# Kramers-Kronig relations for a superconducting metal

A superconducting metal carries current after a field pulse has ended. In the conductivity this appears as a delta function at zero frequency, and the delta function adds one term to the relations that link real and imaginary parts. This page states the relations, derives them twice, lists what each derivation assumes, and evaluates them for a model line.

## Conventions and result

Units are Gaussian. Fields vary as $e^{-i\omega t}$, $\sigma=\sigma_1+i\sigma_2$ and $\varepsilon=\varepsilon_1+i\varepsilon_2$. To pass to SI units, replace $4\pi\sigma$ by $\sigma/\epsilon_0$. The symbol $P$ marks a principal value: an interval placed symmetrically about the singular point is cut out and then shrunk to zero. Integrals to infinity are limits of integrals to a finite cutoff, and the same holds for a lower limit of zero where the integrand is singular there.

The current density $J$ is the whole induced current, bound charges included. It depends linearly on the field, through a real kernel that does not change with time:

$$J(t)=\int_0^\infty s(t')\,E(t-t')\,dt' .$$

The lower limit 0 is causality: a later field does not act on an earlier current. The material is isotropic, and the field is uniform over the distance across which the response extends, so $s$ is a scalar function of time alone.

After a field pulse the current of a superconductor tends to a constant. The kernel is therefore split as

$$s(t)=s_\infty+s_r(t),\qquad s_\infty\ge 0,\qquad \omega_s^2\equiv 4\pi s_\infty ,$$

where $s_r$ is absolutely integrable over $t>0$. Its transform is the regular conductivity,

$$\sigma_r(\omega)=\int_0^\infty s_r(t)\,e^{i\omega t}\,dt,\qquad \sigma_0\equiv\sigma_r(0).$$

The constant part is transformed with a damping factor $e^{-\eta t}$, $\eta\to0^+$:

$$\int_0^\infty s_\infty e^{-\eta t+i\omega t}dt=s_\infty\,\frac{\eta+i\omega}{\eta^2+\omega^2}\;\to\; s_\infty\left[\pi\delta(\omega)+iP\frac1\omega\right].$$

The real part is a peak of area $\pi s_\infty$ over the full frequency axis, whatever $\eta$ is, and its width shrinks with $\eta$. Hence

$$\sigma_1=\pi s_\infty\delta(\omega)+\sigma_{1r},\qquad \sigma_2=\frac{s_\infty}{\omega}+\sigma_{2r}\quad(\omega\neq0).$$

The polarization obeys $J=\partial_t P_{\rm pol}$, so $P_{\rm pol}=iJ/\omega$. With $\varepsilon E=E+4\pi P_{\rm pol}$ this gives, for $\omega\ne0$,

$$\varepsilon(\omega)-1=\frac{4\pi i\,\sigma(\omega)}{\omega}=-\frac{\omega_s^2}{\omega^2}+g(\omega),\qquad g(\omega)=\frac{4\pi i\,\sigma_r(\omega)}{\omega}.$$

**Result.** For $\omega>0$,

$$\sigma_2(\omega)=\frac{s_\infty}{\omega}-\frac{2\omega}{\pi}P\!\int_0^\infty\frac{\sigma_{1r}(\omega')}{\omega'^2-\omega^2}d\omega' \tag{1}$$

$$\sigma_{1r}(\omega)=\frac{2}{\pi}P\!\int_0^\infty\frac{\omega'\sigma_{2}(\omega')}{\omega'^2-\omega^2}d\omega' \tag{2}$$

$$\varepsilon_1(\omega)-1=-\frac{\omega_s^2}{\omega^2}+\frac{2}{\pi}P\!\int_0^\infty\frac{\omega'\varepsilon_2(\omega')}{\omega'^2-\omega^2}d\omega' \tag{3}$$

$$\varepsilon_2(\omega)=\frac{4\pi\sigma_0}{\omega}-\frac{2\omega}{\pi}P\!\int_0^\infty\frac{\varepsilon_1(\omega')-1+\omega_s^2/\omega'^2}{\omega'^2-\omega^2}d\omega' \tag{4}$$

In (3), $\varepsilon_2$ is the function at $\omega'>0$; the delta function is already accounted for by the first term.

For a normal conductor $s_\infty=0$ and $\sigma_0$ is the dc conductivity $\sigma_{dc}$. The conductivity pair then has no pole term, while (4) keeps the term $4\pi\sigma_{dc}/\omega$. For an insulator $\sigma_0$ vanishes as well.

## Two facts used below

**Parity.** Since $s_r$ is real, $\sigma_r(-\omega)=\sigma_r(\omega)^*$. So $\sigma_{1r}$ is even and $\sigma_{2r}$ is odd. Likewise $g_1$ is even and $g_2$ is odd. For an even function $a$ and an odd function $b$, mapping the negative half-axis onto the positive one gives

$$P\!\int_{-\infty}^{\infty}\!\frac{a(\omega')}{\omega'-\omega}d\omega'=2\omega\,P\!\int_0^\infty\!\frac{a(\omega')}{\omega'^2-\omega^2}d\omega',\qquad P\!\int_{-\infty}^{\infty}\!\frac{b(\omega')}{\omega'-\omega}d\omega'=2P\!\int_0^\infty\!\frac{\omega' b(\omega')}{\omega'^2-\omega^2}d\omega'. \tag{5}$$

**A vanishing integral.** An antiderivative of $1/(x^2-w^2)$ is $\frac{1}{2w}\ln\left|\frac{x-w}{x+w}\right|$. Cutting out $(w-\delta,w+\delta)$ leaves

$$\frac{1}{2w}\ln\frac{2w+\delta}{2w-\delta}\to0,\qquad\text{so}\qquad P\!\int_0^\infty\frac{dx}{x^2-w^2}=0\quad(w>0). \tag{6}$$

By (6), the condensate part $s_\infty/\omega'$ of $\sigma_2$ adds nothing to the integral in (2) at $\omega>0$. Relation (2) therefore holds with $\sigma_2$ if it holds with $\sigma_{2r}$.

## Route A: a contour in the upper half-plane

**Step A1: analyticity.** Let $z$ be a complex frequency with ${\rm Im}\,z\ge0$. Because the time integral starts at 0, $|e^{izt}|\le1$ throughout it. The integral

$$\sigma_r(z)=\int_0^\infty s_r(t)e^{izt}dt$$

therefore converges, is continuous for ${\rm Im}\,z\ge0$ and is analytic for ${\rm Im}\,z>0$.

**Step A2: decay.** For a kernel equal to 1 between times $t_1$ and $t_2$ and zero elsewhere, the transform is $(e^{izt_2}-e^{izt_1})/(iz)$, with modulus at most $2/|z|$. The same decay holds for a finite sum of such steps. Any absolutely integrable $s_r$ differs from some such sum by a function of arbitrarily small integrated modulus, and that remainder changes $\sigma_r(z)$ by no more than this small amount. So $\sigma_r(z)\to0$ as $|z|\to\infty$, uniformly in direction over the upper half-plane.

**Step A3: the conductivity.** Integrate $\sigma_r(z)/(z-\omega)$ along the real axis from $-R$ to $R$, passing above $\omega$ on a small semicircle, and close the path with the large upper semicircle. Nothing singular lies inside, so Cauchy's theorem gives zero for the whole path.

- The large arc is bounded by $\pi R/(R-\omega)$ times the largest $|\sigma_r|$ on it, which tends to zero.
- The small semicircle is run clockwise through half a turn. As its radius shrinks, it gives $-i\pi\sigma_r(\omega)$.

What remains is

$$P\!\int_{-\infty}^{\infty}\frac{\sigma_r(\omega')}{\omega'-\omega}d\omega'=i\pi\,\sigma_r(\omega).$$

The real and imaginary parts are

$$\sigma_{2r}(\omega)=-\frac1\pi P\!\int_{-\infty}^\infty\frac{\sigma_{1r}(\omega')}{\omega'-\omega}d\omega',\qquad \sigma_{1r}(\omega)=\frac1\pi P\!\int_{-\infty}^\infty\frac{\sigma_{2r}(\omega')}{\omega'-\omega}d\omega'. \tag{7}$$

Folding with (5), and adding $s_\infty/\omega$ to the first relation, yields (1) and (2).

**Step A4: the dielectric function.** Now integrate $g(z)/(z-\omega)$ over a similar path. The function $g(z)=4\pi i\sigma_r(z)/z$ has a further singular point on the axis, at $z=0$, unless $\sigma_0=0$. The path passes above it on a second small semicircle. Near $z=0$ the integrand behaves as

$$\frac{4\pi i\sigma_0}{z}\cdot\frac{1}{-\omega},$$

so this semicircle contributes $-i\pi\,(-4\pi i\sigma_0/\omega)$. The large arc vanishes as before. The sum of all parts is zero, hence

$$P\!\int_{-\infty}^{\infty}\frac{g(\omega')}{\omega'-\omega}d\omega'=i\pi\left[g(\omega)-\frac{4\pi i\sigma_0}{\omega}\right],$$

with a principal value at both 0 and $\omega$. The imaginary part is

$$g_1(\omega)=\frac1\pi P\!\int_{-\infty}^{\infty}\frac{g_2(\omega')}{\omega'-\omega}d\omega',$$

and the real part is

$$g_2(\omega)=\frac{4\pi\sigma_0}{\omega}-\frac1\pi P\!\int_{-\infty}^{\infty}\frac{g_1(\omega')}{\omega'-\omega}d\omega'.$$

For $\omega>0$, $g_2=\varepsilon_2$ and $g_1=\varepsilon_1-1+\omega_s^2/\omega^2$. Folding with (5) gives (3) and (4). In this route the pole term of (4) is the half-turn around $z=0$.

## Route B: real transforms in time

This route stays on the real frequency axis and uses no contour. Besides absolute integrability of $s_r$, it takes $s_r$ to be square integrable and the moment $M=\int_0^\infty t\,|s_r(t)|\,dt$ to be finite.

**Step B1: one function, two transforms.** Because $s_r$ acts at positive times alone, the same function on $t>0$ fixes both parts of the conductivity:

$$\sigma_{1r}(\omega)=\int_0^\infty s_r(t)\cos\omega t\,dt,\qquad \sigma_{2r}(\omega)=\int_0^\infty s_r(t)\sin\omega t\,dt .$$

For two real square-integrable functions $f,h$ on $t>0$, Parseval's theorem holds for cosine transforms (index $c$) and for sine transforms (index $s$):

$$\int_0^\infty f h\,dt=\frac2\pi\int_0^\infty F_cH_c\,d\omega'=\frac2\pi\int_0^\infty F_sH_s\,d\omega' .$$

**Step B2: the imaginary part from the real part.** Take $f=s_r$ and $h=e^{-\eta t}\sin\omega t$ with $\eta>0$. Writing the product of sine and cosine as a sum of sines gives

$$H_c(\omega')=\frac12\left[\frac{\omega+\omega'}{(\omega+\omega')^2+\eta^2}+\frac{\omega-\omega'}{(\omega-\omega')^2+\eta^2}\right].$$

Since $\sigma_{1r}$ is even, the first term over the positive half-axis equals the second over the negative half-axis. Parseval's theorem becomes

$$\int_0^\infty s_r(t)\,e^{-\eta t}\sin\omega t\,dt=\frac1\pi\int_{-\infty}^\infty\sigma_{1r}(\omega')\,\frac{\omega-\omega'}{(\omega-\omega')^2+\eta^2}\,d\omega'. \tag{8}$$

**Step B3: the real part from the imaginary part.** Take $h=e^{-\eta t}\cos\omega t$ and use sine transforms. With $\sigma_{2r}$ odd, the same steps give

$$\int_0^\infty s_r(t)\,e^{-\eta t}\cos\omega t\,dt=\frac1\pi\int_{-\infty}^\infty\sigma_{2r}(\omega')\,\frac{\omega'-\omega}{(\omega'-\omega)^2+\eta^2}\,d\omega'. \tag{9}$$

**Step B4: remove the damping.** As $\eta\to0$, the left sides tend to $\sigma_{2r}(\omega)$ and $\sigma_{1r}(\omega)$ by dominated convergence, with $|s_r|$ as the bound. For the right sides put $u=\omega'-\omega$, let $\varphi$ stand for $\sigma_{1r}$ or $\sigma_{2r}$, and split the axis at $|u|=a$.

- *Near part.* The factor $u/(u^2+\eta^2)$ is odd, so $\varphi(\omega+u)$ may be replaced by $\varphi(\omega+u)-\varphi(\omega)$. This difference is at most $M|u|$, because a sine or cosine of $\omega t$ changes by at most $|u|t$. The integrand is bounded by $M$, and the limit is the integral of $[\varphi(\omega+u)-\varphi(\omega)]/u$, which is the principal value of $\varphi(\omega+u)/u$ over $|u|<a$.
- *Far part.* The factor is at most $1/|u|$ in modulus. Both $1/|u|$ and $\varphi$ are square integrable there, so their product is integrable and the limit may be taken inside.

The limits of (8) and (9) are the two relations in (7), now obtained without analyticity. Folding with (5) and adding the condensate term gives (1) and (2).

**Step B5: the dielectric function by algebra.** For $\omega>0$, $\varepsilon_1-1=-4\pi\sigma_2/\omega$ and $\omega'\varepsilon_2=4\pi\sigma_{1r}$. Inserting these in (1) gives (3).

For (4), start from (2) with $\sigma_{2r}$ and use $4\pi\sigma_{2r}=-\omega' g_1$:

$$\varepsilon_2(\omega)=\frac{4\pi\sigma_{1r}(\omega)}{\omega}=-\frac{2}{\pi\omega}P\!\int_0^\infty\frac{\omega'^2g_1(\omega')}{\omega'^2-\omega^2}d\omega'.$$

Write $\omega'^2=\omega^2+(\omega'^2-\omega^2)$ in the numerator:

$$\varepsilon_2(\omega)=-\frac{2\omega}{\pi}P\!\int_0^\infty\frac{g_1(\omega')}{\omega'^2-\omega^2}d\omega'-\frac{2}{\pi\omega}\int_0^\infty g_1(\omega')\,d\omega'.$$

The last integral follows from (7) at $\omega=0$:

$$\sigma_0=\frac2\pi\int_0^\infty\frac{\sigma_{2r}(\omega')}{\omega'}d\omega'=-\frac{1}{2\pi^2}\int_0^\infty g_1(\omega')\,d\omega'. \tag{10}$$

So the last term equals $4\pi\sigma_0/\omega$, and (4) is proved. In this route the pole term is the area under $g_1$.

## What each route assumes

Both routes assume a linear response, a real kernel constant in time, an isotropic material, a uniform field and causality. Both assume that the long-time current is described by one constant $s_\infty$. Neither uses the sign of $\varepsilon_2$ or a microscopic model.

| | Route A | Route B |
|---|---|---|
| Where causality enters | $e^{izt}$ stays bounded for ${\rm Im}\,z\ge0$ | one function on $t>0$ fixes both transforms |
| Main theorem | Cauchy's theorem | Parseval's theorem |
| Absolutely integrable $s_r$ | needed | needed |
| Square-integrable $s_r$ | not used | used for (8), (9) and the far part |
| Finite moment $M$ | not used | used for the near part and for (10) |
| Origin of $4\pi\sigma_0/\omega$ | half-turn around $z=0$ | area under $g_1$ |

Two kernels show the difference, with $t$ measured in a fixed time unit. The kernel $t^{-1/2}e^{-t}$ is absolutely integrable, but its square behaves as $1/t$ at short times and is not integrable. The kernel $(1+t)^{-2}$ is absolutely and square integrable, but its moment $M$ diverges. Route A covers both kernels; Route B as written covers neither.

## Using the relations with a delta function

**Half-axis integrals.** Over the full axis, the delta function in $\sigma_1$ can be inserted directly in the first relation of (7). It contributes

$$-\frac1\pi\cdot\frac{\pi s_\infty}{0-\omega}=\frac{s_\infty}{\omega},$$

the first term of (1). If the half-axis form is used instead, half the weight, $\pi s_\infty/2$, belongs to the positive side. Counting the full weight would double the condensate term.

**The subtraction in (4).** Without the added $\omega_s^2/\omega'^2$, the integrand would contain

$$-\frac{\omega_s^2}{\omega'^2(\omega'^2-\omega^2)}=-\frac{\omega_s^2}{\omega^2}\left[\frac{1}{\omega'^2-\omega^2}-\frac{1}{\omega'^2}\right].$$

With a lower cutoff $\delta$, the first bracketed term integrates to zero as $\delta\to0$, by (6), while the second gives $\omega_s^2/(\omega^2\delta)$, which diverges. The condensate term must therefore be removed from $\varepsilon_1$ before the integral is taken.

## Model line

As a model of a superconducting niobium line, take a condensate plus a normal fluid with one relaxation time:

$$s(t)=\frac{1}{4\pi}\left[\omega_s^2+\omega_n^2e^{-t/\tau}\right],\qquad \sigma_r(\omega)=\frac{1}{4\pi}\,\frac{\omega_n^2\tau}{1-i\omega\tau}.$$

The parameters are assumed: $\omega_s=$ 3000 ps$^{-1}$, $\omega_n=$ 1500 ps$^{-1}$ and $\tau=$ 0.1 ps. The numbers below belong to this model and are not data for niobium.

For $\omega>0$,

$$\omega\,\varepsilon_2=\frac{\omega_n^2\tau}{1+\omega^2\tau^2},\qquad g_1=-\frac{\omega_n^2\tau^2}{1+\omega^2\tau^2}.$$

With $x=\omega'\tau$ and $x_0=\omega\tau$, both (3) and (4) need the same integral. By (6) a constant may be subtracted from the numerator factor, which removes the singularity:

$$K(x_0)=P\!\int_0^\infty\frac{dx}{(1+x^2)(x^2-x_0^2)}=\int_0^\infty\frac{(1+x^2)^{-1}-(1+x_0^2)^{-1}}{x^2-x_0^2}\,dx=-\frac{\pi}{2(1+x_0^2)} .$$

The last step holds because the integrand reduces to $-1/[(1+x^2)(1+x_0^2)]$. The integral term of (3) is $(2/\pi)\,\omega_n^2\tau^2K$, and that of (4) is $x_0$ times as large.

| $\omega$ (ps$^{-1}$) | $-\omega_s^2/\omega^2$ | integral in (3) | $\varepsilon_1-1$ | $4\pi\sigma_0/\omega$ | integral term in (4) | $\varepsilon_2$ |
|---|---|---|---|---|---|---|
| 2 | −2.25 × 10⁶ | −2.16 × 10⁴ | −2.27 × 10⁶ | 1.12 × 10⁵ | −4330 | 1.08 × 10⁵ |
| 8 | −1.41 × 10⁵ | −1.37 × 10⁴ | −1.54 × 10⁵ | 2.81 × 10⁴ | −1.10 × 10⁴ | 1.71 × 10⁴ |
| 40 | −5620 | −1320 | −6950 | 5620 | −5290 | 331 |

The condensate term divided by the integral in (3) is $(\omega_s/\omega_n)^2(1+1/\omega^2\tau^2)$. In this model it exceeds 4.00 at every frequency. A transform of $\varepsilon_2$ at $\omega>0$ without the delta function would give the third column in place of the fourth.

The frequency $\omega$ is varied in the plot of $1-\varepsilon_1$, with $\omega_s=$ 3000 ps$^{-1}$, $\omega_n=$ 1500 ps$^{-1}$ and $\tau=$ 0.1 ps held fixed; one curve is the full relation (3), the other its integral without the condensate term. Towards low frequency the integral alone levels off below $1/\tau$, while the full result keeps rising. Above $1/\tau$ both fall, and the curves approach a constant ratio.

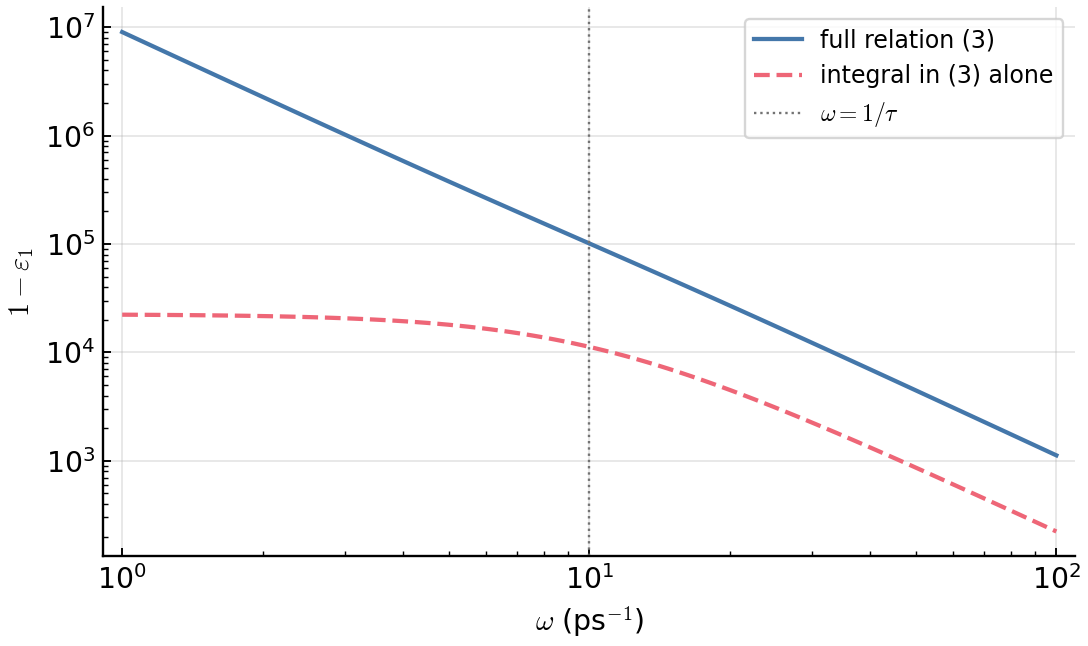

**Missing area.** If $\sigma_{1r}$ is also absolutely integrable, inverting the cosine transform at $t\to0^+$ gives

$$4\pi s(0^+)=\omega_s^2+8\int_0^\infty\sigma_{1r}(\omega)\,d\omega .$$

For the model the right side is $\omega_s^2+\omega_n^2$. Compare it with a normal state that has the same $s(0^+)$ and no condensate. The area under $\sigma_1$ at $\omega>0$ is then smaller in the superconducting state by $\omega_s^2/8=\pi s_\infty/2$, which is half the weight of the delta function. In the model this is a share of 0.800 of the normal-state area. Measuring the missing area thus fixes the term $-\omega_s^2/\omega^2$ in (3), provided that $s(0^+)$ is the same in both states.